# Solution key: area loss of an elliptical nanowire cross-section under curvature smoothing

## Question

A regularised etch model moves the surface of a silicon nanowire inward at the normal speed

$$V = V_e + b\kappa .$$

Here $V_e$ is the etch speed, $b>0$ is a constant smoothing coefficient and $\kappa$ is the signed curvature of the cross-section's contour, positive on convex parts, so that a circle of radius $R$ has $\kappa = 1/R$. The wire is uniform along its axis, which makes the problem two-dimensional.

The etch is switched off, $V_e = 0$. The contour starts as an ellipse with semi-axes $a =$ 30 nm and $c =$ 10 nm. The smoothing coefficient is assumed to be $b =$ 2 nm²/s, so the rates and times below are those of the model.

1. Find the initial rate of area loss.
2. Find the time $T = A_0/|dA/dt|_{t=0}$ at which the area would reach zero if the initial rate persisted, and decide whether the cross-section really vanishes at $T$.

## Wrong attempt (the result is false)

The initial area is $A_0 = \pi a c =$ 942 nm². The perimeter is

$$P = 4a\,E(m), \qquad m = 1 - \frac{c^2}{a^2}, \qquad E(m) = \int_0^{\pi/2}\sqrt{1 - m\sin^2\varphi}\;d\varphi ,$$

which gives $P =$ 134 nm.

The area lost per unit time is the perimeter times the mean inward speed. For the mean speed, replace the ellipse by the circle of equal area, with radius

$$R_{\rm eq} = \sqrt{A_0/\pi} = \sqrt{ac},$$

or 17.3 nm. The mean speed is then $b/R_{\rm eq}$, and

$$\frac{dA}{dt} = -\frac{bP}{R_{\rm eq}} .$$

**Wrong answer:** the area falls at 15.4 nm²/s, and $T =$ 61.1 s.

## The symptom

Apply the same recipe to a stadium: two straight sides of length $L$ joined by two semicircular caps of radius $r$. The straight sides have $\kappa = 0$ and are at rest. The caps have total length $2\pi r$ and move at $b/r$, so together they sweep area at the rate

$$2\pi r\cdot\frac{b}{r} = 2\pi b ,$$

whatever the value of $L$. The joints are isolated points and add nothing to this integral over arc length.

The recipe gives instead a loss rate $b\sqrt{\pi P^2/A}$, with $P = 2\pi r + 2L$ and $A = \pi r^2 + 2rL$. Differentiation yields

$$\frac{\partial}{\partial L}\frac{P^2}{A} = \frac{8L(\pi r + L)}{r(\pi r + 2L)^2} > 0 \qquad (L>0).$$

The predicted loss therefore grows when sides that do not move are lengthened. This contradicts the speed law from which the recipe started.

## The faulty line

The faulty line is "The mean speed is then $b/R_{\rm eq}$". Perimeter times mean speed is correct if the mean is taken over the arc length of the actual contour:

$$\bar V = \frac{b}{P}\oint \kappa\,ds .$$

The total curvature of a simple closed contour is $2\pi$, as shown below, so the mean curvature is $2\pi/P$. For the ellipse this is 0.0470 nm⁻¹, whereas the attempt used $1/R_{\rm eq} =$ 0.0577 nm⁻¹. The circle of equal area has a different perimeter from the ellipse. Its curvature cannot be combined with the ellipse's perimeter.

## Mended derivation

**Step 1: area rate.** Let the smooth simple contour be $(x(u,t),\,y(u,t))$, traversed counterclockwise and periodic in $u$. Its area is

$$A = \frac12\oint (x\,y_u - y\,x_u)\,du .$$

Differentiate with respect to $t$ and integrate the terms with $y_{ut}$ and $x_{ut}$ by parts. The boundary terms cancel by periodicity, leaving

$$\frac{dA}{dt} = \oint (x_t\,y_u - y_t\,x_u)\,du .$$

The outward unit normal $\mathbf n$ satisfies $\mathbf n\,ds = (y_u,\,-x_u)\,du$. The inward motion is $(x_t, y_t) = -b\kappa\,\mathbf n$, and hence

$$\frac{dA}{dt} = -b\oint\kappa\,ds .$$

**Step 2: total curvature.** Let $\theta$ be the angle of the tangent. Then $\kappa = d\theta/ds$. By Hopf's theorem on turning tangents, $\theta$ increases by $2\pi$ in one counterclockwise circuit of a smooth simple closed curve. Therefore

$$\boxed{\frac{dA}{dt} = -2\pi b}$$

independently of the shape.

Step 2 gives the same loss rate for every shape, as the plot shows for ellipses of different aspect ratio $a/c$, with the area held at $A_0 =$ 942 nm² and $b =$ 2 nm²/s. The correct rate is a horizontal line, whereas the rate $bP/R_{\rm eq}$ of the wrong attempt meets it only at the circle, $a/c = 1$, and rises as the ellipse is elongated.

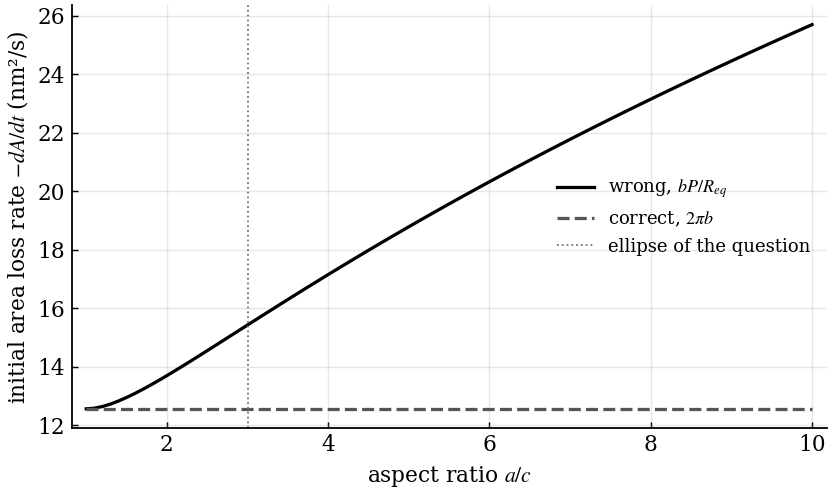

**Direct check for the ellipse.** With $x = a\cos u$ and $y = c\sin u$,

$$\oint\kappa\,ds = \int_0^{2\pi}\frac{ac\;du}{a^2\sin^2u + c^2\cos^2u} = 2\pi .$$

**Step 3: vanishing time.** Since $b$ is constant, $A(t) = A_0 - 2\pi b t$ while the contour remains smooth and simple. The ellipse is convex, and the Gage–Hamilton theorem states that a smooth closed convex curve moving inward at a speed proportional to its curvature stays smooth and convex until it shrinks to a point. The area thus tends to zero at the end of the motion, which fixes

$$\boxed{t_v = \frac{A_0}{2\pi b} = \frac{ac}{2b}}$$

For non-convex smooth simple contours, Grayson's theorem supplies the same conclusion, so $t_v = A_0/(2\pi b)$ holds for them too.

**Correct answer:** the area falls at 12.6 nm²/s. The initial rate persists, so $T = t_v =$ 75 s is the time at which the cross-section vanishes.

**Check on a flow whose shape changes.** Measure length in a unit $\ell$ and time in $\ell^2/b$, and let $\tau$ be the time left before vanishing. The oval

$$\cosh y = e^{\tau}\cos x, \qquad |x|<\pi/2,$$

obeys the smoothing law: its upper half satisfies $-\partial y/\partial\tau = y_{xx}/(1+y_x^2)$. With $s = \sin x$ and $k^2 = 1 - e^{-2\tau}$, its area obeys

$$\frac{dA}{d\tau} = 4\int_0^k\frac{ds}{\sqrt{k^2 - s^2}} = 2\pi .$$

The oval shrinks to a point as $\tau\to0$, so $A = 2\pi\tau$, in agreement with both boxed results.

## Size of the error

The wrong loss rate exceeds the correct one by the factor

$$q = \frac{P}{2\pi R_{\rm eq}} = \frac{P}{\sqrt{4\pi A_0}} = \frac{2}{\pi}\sqrt{\frac ac}\;E\!\left(1-\frac{c^2}{a^2}\right).$$

The isoperimetric inequality $P^2\ge4\pi A_0$ gives $q\ge1$, with equality for the circle. A test on a circle therefore cannot reveal the slip.

| Quantity | Wrong | Correct |
|---|---:|---:|
| Initial area loss (nm²/s) | 15.4 | 12.6 |
| Time $T$ (s) | 61.1 | 75 |

For this ellipse $q =$ 1.23. The loss rate is too high by 22.8 %, and the time $T$ is too short by 18.6 %.

At fixed area and fixed $b$, the correct rate is the same for every aspect ratio, while the wrong rate carries these factors:

| $a/c$ | $q$ |
|---:|---:|
| 1 | 1 |
| 2 | 1.09 |
| 5 | 1.50 |
| 10 | 2.05 |

If the etch is switched on with a uniform speed $V_e$, Step 1 gives $dA/dt = -V_eP - 2\pi b$ while the contour remains smooth and simple. The perimeter belongs in the etch term and drops out of the smoothing term.